# The back lobes in the Wannier function of a hybrid chain

Dear colleague,

The Wannier function of the silicon-type hybrid chain has a simple closed form if hybrids on neighbouring atoms couple only when they face each other. Here I drop that assumption and let the back lobes couple as well.

**The model.** Each atom carries two orthonormal hybrids, one pointing right and one pointing left. Bond $n$ joins $A_n$, the right-pointing hybrid of atom $n$, to $B_n$, the left-pointing hybrid of atom $n+1$. I treat the position operator as diagonal, with $A_n$ at $na-d/2$ and $B_n$ at $na+d/2$. The matrix element across the bond is $-v$. The one between $B_n$ and $A_{n+1}$, which sit on the same atom, is $-w$. Take $v>w>0$ and $\lambda=w/v$.

**The closed form.** With $\theta=ka$ and $z=e^{-i\theta}$, the off-diagonal Bloch element is $H_{AB}=-f$, where
$$f=v(1+\lambda z)=|f|e^{i\varphi}.$$
The lower band has energy $-|f|$ and eigenvector $(e^{i\varphi/2},e^{-i\varphi/2})/\sqrt2$. The Wannier function of bond 0 therefore has amplitude $c_n/\sqrt2$ on $A_n$ and $c_{-n}/\sqrt2$ on $B_n$, with
$$c_n=\frac1{2\pi}\int_{-\pi}^{\pi}e^{in\theta}\left[\frac{1+\lambda e^{-i\theta}}{1+\lambda e^{i\theta}}\right]^{1/4}d\theta .$$
The branch points of the bracket set the tails. For large $n>0$, $|c_n|$ falls as $n^{-5/4}\lambda^n$ and $|c_{-n}|$ as $n^{-3/4}\lambda^n$.

In $k$ space, multiplication by $n$ becomes a derivative. The mean position is zero, so the function is centred on the strong bond. Since $\varphi$ is periodic, $\langle\varphi'\rangle=0$, where the prime is $d/d\theta$ and the brackets average over $\theta$. The spread is then
$$\Omega=\frac{d^2}{4}+\frac{a^2}{4}\langle\varphi'^2\rangle .$$
An extra Bloch phase $e^{i\beta(\theta)}$ adds $a^2(\langle\beta'^2\rangle-\langle\beta'\rangle^2)\ge0$, so this spread is the minimum. Expanding $\log(1+\lambda z)$ gives $\langle\varphi'^2\rangle=\frac12\sum_{m\ge1}\lambda^{2m}$, and hence
$$\Omega_0=\frac{d^2}{4}+\frac{a^2\lambda^2}{8(1-\lambda^2)} .$$

**Where the assumption enters.** It enters through $f$. Two further couplings link neighbouring atoms:

- *Hybrids pointing the same way.* By mirror symmetry about a bond centre, the $A_n$–$A_{n+1}$ and $B_n$–$B_{n+1}$ elements are equal. They add the same term to both diagonal entries of $H(k)$, which leaves the eigenvectors and $\Omega$ unchanged.
- *Hybrids pointing away from each other.* These are $B_n$ and $A_{n+2}$. A matrix element $-t$ between them changes the phase $\varphi$.

With $\tau=t/v$, the second coupling gives
$$f=v(1+\lambda z+\tau z^2).$$
I take $\lambda+|\tau|<1$, so that $f$ has no zero for $|z|\le1$ and $\varphi$ remains periodic. The centre stays on the strong bond, because the $A$ and $B$ contributions to the mean position still cancel.

**The correction.** Write $1+\lambda z+\tau z^2=(1+pz)(1+qz)$, with $p+q=\lambda$ and $pq=\tau$. The logarithm now gives
$$\langle\varphi'^2\rangle=\frac12\sum_{m\ge1}(p^m+q^m)^2 .$$
Summing the geometric series and eliminating $p$ and $q$ yields
$$\Omega=\frac{d^2}{4}+\frac{a^2}{8}\,\frac{\lambda^2(1-3\tau)+4\tau^2(1+\tau)}{(1-\tau)\left[(1+\tau)^2-\lambda^2\right]} .$$
At $\tau=0$ this is $\Omega_0$. The term linear in $\tau$ is
$$\Delta\Omega=-\frac{a^2\tau}{4}\,\frac{\lambda^2(2-\lambda^2)}{(1-\lambda^2)^2} .$$
To first order, a back-lobe coupling with the sign of $v$ contracts the Wannier function, and one with the opposite sign expands it.

The tail changes too. For $\tau<\lambda^2/4$, the decay factor per cell is no longer $\lambda$ but
$$p=\tfrac12\left(\lambda+\sqrt{\lambda^2-4\tau}\right)=\lambda-\frac{\tau}{\lambda}+O(\tau^2).$$

**The size in the chain.** I use assumed model parameters: $v=$ 4 eV, $w=$ 2 eV, $t=$ 0.1 eV, $a=$ 2 Å and $d=$ 1.2 Å. The results belong to this model chain.

| Quantity | Value |
|---|---|
| $\Omega_0$ | 0.527 Å² |
| First correction $\Delta\Omega$ | −0.0194 Å² |
| Full change $\Omega-\Omega_0$ | −0.0169 Å² |
| Decay factor without back lobes | 0.500 |
| Decay factor with back lobes | 0.444 |

The first correction lowers the spread by 3.7 percent. Measured against the tail term $a^2\lambda^2/[8(1-\lambda^2)]$ alone, the reduction is 12 percent, because $d^2/4$ does not depend on $t$. The full formula gives a reduction of 3.2 percent of $\Omega_0$, so the higher orders in $\tau$ cancel part of the linear term.

The plot below shows the spread from the full formula and to first order as $t$ varies, with $v=$ 4 eV, $w=$ 2 eV, $a=$ 2 Å and $d=$ 1.2 Å held fixed. The two curves touch at $t=0$, and the full one lies above the line on both sides. For positive $t$ it passes through a minimum and climbs back above $\Omega_0$, while the first-order result keeps falling.

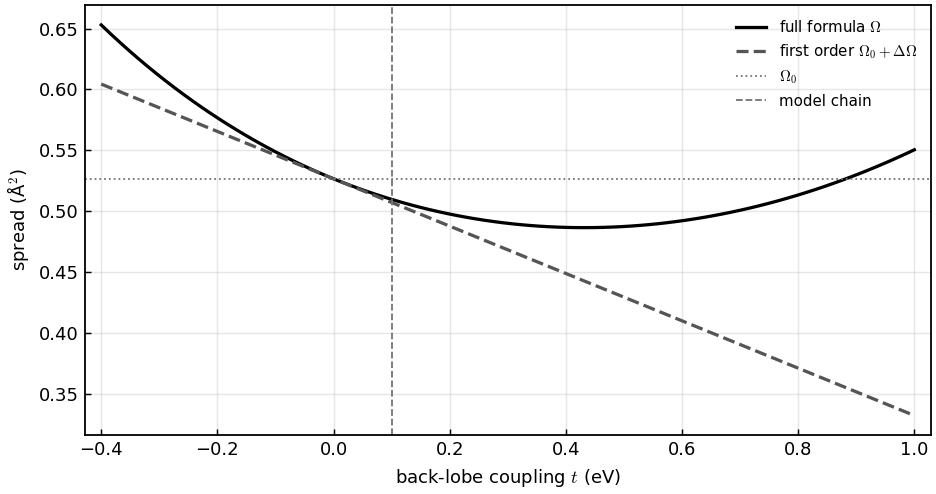

For your estimate, this means that a back-lobe coupling of 2.50 percent of $v$ changes the tail term by a larger percentage than that.